\section{Response of electronic transfer near a linear vibronic conical intersection}

\subsection{Question}

A model point defect in a semiconductor has two electronic states, a tuning mode $t$ and a coupling mode $c$. It is placed suddenly in one diabatic state, with its vibrations in their uncoupled ground state. How does the population of the other state at $t=3$ fs respond when (a) the vibronic coupling $\lambda$ is multiplied by $3/2$, (b) the electronic gap $\Delta$ is reversed, (c) the tuning slope $\kappa$ is doubled, or (d) the vibrations start at 300 K? Each change is made alone.

\subsection{The quantum-classical Liouville equation}

Let heavy coordinates $R$, scaled to a common mass $M$, be coupled to light ones of mass $m$. The partial Wigner transform over $N$ heavy coordinates is
\begin{equation}
\rho_W(R,P)=\frac{1}{(2\pi\hbar)^N}\int dz\,e^{iP\cdot z/\hbar}\langle R-\tfrac z2|\rho|R+\tfrac z2\rangle ,
\end{equation}
which remains an operator on the light subsystem. Operators are transformed without the prefactor, and products obey
\begin{equation}
(AB)_W=A_W e^{\hbar\Lambda/2i}B_W,\qquad
\Lambda=\overleftarrow{\nabla}_P\cdot\overrightarrow{\nabla}_R-\overleftarrow{\nabla}_R\cdot\overrightarrow{\nabla}_P .
\end{equation}
With an energy unit $\epsilon$, measure $R$ in $\hbar/\sqrt{m\epsilon}$ and $P$ in $\sqrt{M\epsilon}$. Then $\hbar\Lambda$ becomes $\mu\Lambda'$ with $\mu=\sqrt{m/M}$. If the scaled derivatives are of order one, the von Neumann equation to first order in $\mu$ is
\begin{equation}
\partial_t\rho_W=-\frac i\hbar[H_W,\rho_W]+\frac12\left(\{H_W,\rho_W\}-\{\rho_W,H_W\}\right),
\label{qcle}
\end{equation}
where $\{A,B\}=\nabla_RA\cdot\nabla_PB-\nabla_PA\cdot\nabla_RB$ keeps the operator order.

The next term is $(i\hbar/8)(H_W\Lambda^2\rho_W-\rho_W\Lambda^2H_W)$. For harmonic modes coupled linearly in their coordinates, the second derivatives of $H_W$ are multiples of the unit operator, so this term cancels. Higher derivatives of $H_W$ vanish. Equation~(\ref{qcle}) is then exact for any mass ratio.

Let $h(R)$ be $H_W$ without the heavy kinetic energy, $h|a\rangle=E_a|a\rangle$ and $d_{ab}=\langle a|\nabla_R b\rangle$. Away from degeneracies, and with real adiabatic states, $\langle a|\nabla_Rh|b\rangle=\delta_{ab}\nabla_RE_a+(E_b-E_a)d_{ab}$ gives
\begin{align}
\partial_t\rho_{ab}={}&-\frac i\hbar(E_a-E_b)\rho_{ab}-\frac PM\cdot\nabla_R\rho_{ab}
+\frac12\nabla_R(E_a+E_b)\cdot\nabla_P\rho_{ab}\nonumber\\
&-\frac PM\cdot\sum_e(d_{ae}\rho_{eb}-\rho_{ae}d_{eb})\nonumber\\
&+\frac12\sum_e\left[(E_e-E_a)d_{ae}\cdot\nabla_P\rho_{eb}+(E_b-E_e)d_{eb}\cdot\nabla_P\rho_{ae}\right].
\end{align}
The first line moves a coherence on the mean surface $(E_a+E_b)/2$. In the last line, $d\cdot\nabla_P$ generates momentum shifts along $d$.

\subsection{The model and its short-time solution}

With dimensionless $q_j,p_j$ satisfying $[q_j,p_j]=i$, and $\varepsilon_j=\hbar\omega_j$, take
\begin{equation}
H_W=h_0+g\,\sigma_z+\lambda q_c\sigma_x,\quad
h_0=\sum_{j=t,c}\frac{\varepsilon_j}{2}(p_j^2+q_j^2),\quad g=\frac\Delta2+\kappa q_t .
\end{equation}
The adiabatic gap $2\sqrt{g^2+\lambda^2q_c^2}$ closes at $q_c=0$, $q_t=-\Delta/2\kappa$. This is the conical intersection. Because $d_{ab}$ is singular there, the calculation uses the diabatic basis.

Write $\rho_W=\frac12(f+\mathbf u\cdot\boldsymbol\sigma)$ and $\mathbf V=(\lambda q_c,0,g)$. Let $\langle A\sigma_k\rangle$ be the phase-space integral of $Au_k$, and $\langle A\rangle$ that of $Af$. With brackets now taken in $q,p$, Eq.~(\ref{qcle}) and integration by parts give
\begin{equation}
\hbar\frac{d}{dt}\langle A\sigma_k\rangle=\langle\{A,h_0\}\sigma_k\rangle+\langle\{A,V_k\}\rangle+2\langle A(\mathbf V\times\boldsymbol\sigma)_k\rangle .
\label{moment}
\end{equation}
The start is $\sigma_z=+1$ with a centred Gaussian of variances $\langle q_j^2\rangle=\langle p_j^2\rangle=s_j=\frac12\coth(\varepsilon_j/2k_BT)$. Let $Z^{(n)}=(\hbar\,d/dt)^n\langle\sigma_z\rangle$, and write $q,p$ for $q_c,p_c$. Repeated use of Eq.~(\ref{moment}) gives
\begin{align}
Z^{(1)}={}&2\lambda\langle q\sigma_y\rangle,\nonumber\\
Z^{(2)}={}&2\lambda\left(\varepsilon_c\langle p\sigma_y\rangle+2\langle qg\sigma_x\rangle-2\lambda\langle q^2\sigma_z\rangle\right),\nonumber\\
Z^{(3)}={}&2\lambda\big(-\varepsilon_c^2\langle q\sigma_y\rangle+4\varepsilon_c\langle pg\sigma_x\rangle+2\kappa\varepsilon_t\langle qp_t\sigma_x\rangle\nonumber\\
&-4\langle qg^2\sigma_y\rangle-6\lambda\varepsilon_c\langle qp\sigma_z\rangle-4\lambda^2\langle q^3\sigma_y\rangle\big).
\end{align}
At the start, $\hbar\,d/dt$ of $\langle q\sigma_y\rangle$, $\langle pg\sigma_x\rangle$, $\langle qg^2\sigma_y\rangle$ and $\langle q^3\sigma_y\rangle$ equals $-2\lambda s_c$, $-\lambda\Delta/2$, $-2\lambda s_c\langle g^2\rangle$ and $-6\lambda s_c^2$. The other two moments in $Z^{(3)}$ have zero slope. With $\langle g^2\rangle=\Delta^2/4+\kappa^2s_t$,
\begin{equation}
Z^{(2)}=-4\lambda^2s_c,\qquad Z^{(4)}=4\lambda^2s_cB,
\end{equation}
\begin{equation}
B=\varepsilon_c^2-\frac{\varepsilon_c\Delta}{s_c}+\Delta^2+4\kappa^2s_t+12\lambda^2s_c .
\end{equation}
The Hamiltonian and the initial density matrix are real, so the population is even in time. The transferred population $(1-\langle\sigma_z\rangle)/2$ is therefore
\begin{equation}
P(t)=\frac{\lambda^2s_ct^2}{\hbar^2}\left(1-\frac{Bt^2}{12\hbar^2}\right)+O(t^6).
\label{answer}
\end{equation}

\subsection{Prediction by reasoning}

\emph{(a) Stronger coupling: a rise by slightly less than $9/4$.} The leading term scales as $\lambda^2$. The contribution $12\lambda^2s_c$ to $B$ grows too and takes part of the gain back.

\emph{(b) Reversed gap: a fall.} In the vibrational ground state $s_c=\frac12$, and the first three terms of $B$ combine to $(\Delta-\varepsilon_c)^2$. To lowest order in $\lambda$, the transfer creates one coupling quantum. A positive gap supplies its energy, whereas a reversed gap adds to the mismatch. The odd term in $\Delta$ comes from $\{A,V_k\}$ in Eq.~(\ref{moment}), the momentum feedback. Without that bracket, $P$ through order $t^4$ would not depend on the sign of $\Delta$. For $\Delta>0$, through this order,
\begin{equation}
P(\Delta)-P(-\Delta)=\frac{\lambda^2\varepsilon_c\Delta\,t^4}{6\hbar^4},
\end{equation}
at any initial temperature.

\emph{(c) Steeper tuning: a fall.} Doubling $\kappa$ halves the distance from the starting centre to the intersection, which might suggest faster transfer. But the mean initial gap stays $\Delta$, and the leading term does not contain $\kappa$. What grows is the spread of gaps across the packet, which dephases the coherence that carries the transfer. The term $4\kappa^2s_t$ quadruples.

\emph{(d) Warmer start: a rise by less than $\coth(\varepsilon_c/2k_BT)$.} A wider distribution of $q_c$ samples stronger coupling. For $\Delta>0$, every temperature-dependent term of $B$ also rises, which limits the gain.

\subsection{Calculation}

The assumed model parameters are $\varepsilon_c=80$ meV, $\varepsilon_t=60$ meV, $\kappa=60$ meV, $\lambda=50$ meV and $\Delta=100$ meV. For the reference case, $Bt^2/12\hbar^2=0.0391$. Equation~(\ref{answer}) through order $t^4$ gives the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Case & $P$ & $P/P_{\rm ref}$\\
\hline
Reference & 0.0250 & 1\\
(a) $\lambda\to3\lambda/2$ & 0.0542 & 2.17\\
(b) $\Delta\to-\Delta$ & 0.0235 & 0.942\\
(c) $\kappa\to2\kappa$ & 0.0240 & 0.961\\
(d) start at 300 K & 0.0271 & 1.09\\
\hline
\end{tabular}
\end{center}

Reversing the gap lowers the transfer by 5.8\%, and doubling the tuning slope lowers it by 3.9\%. The warmer start raises it by 8.6\%, against 9.5\% from the leading term alone. The stronger coupling raises it by a factor of 2.17, below $9/4$.

The transfer from the vibrational ground state is largest at $\Delta=\varepsilon_c$ and falls towards reversed gaps; doubling the tuning slope lowers the whole curve, while the warmer start raises it. The curves show Eq.~(\ref{answer}) through order $t^4$ against the gap at $t=3$ fs, with $\lambda=50$ meV, $\varepsilon_c=80$ meV and $\varepsilon_t=60$ meV held fixed, and $\kappa=60$ meV except where it is doubled.

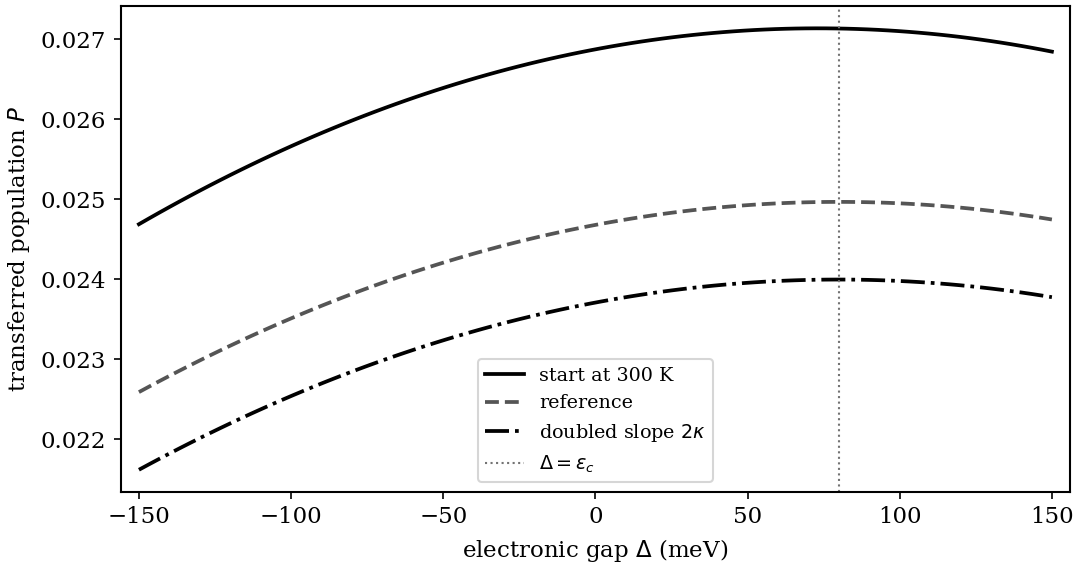

Direct propagation of the model Hamiltonian with five oscillator levels per mode reproduces each of the five populations to within 1\%. All four signs agree with the reasoning. The values belong to the assumed model, with equal mode frequencies in both electronic states and coupling linear in the coordinates.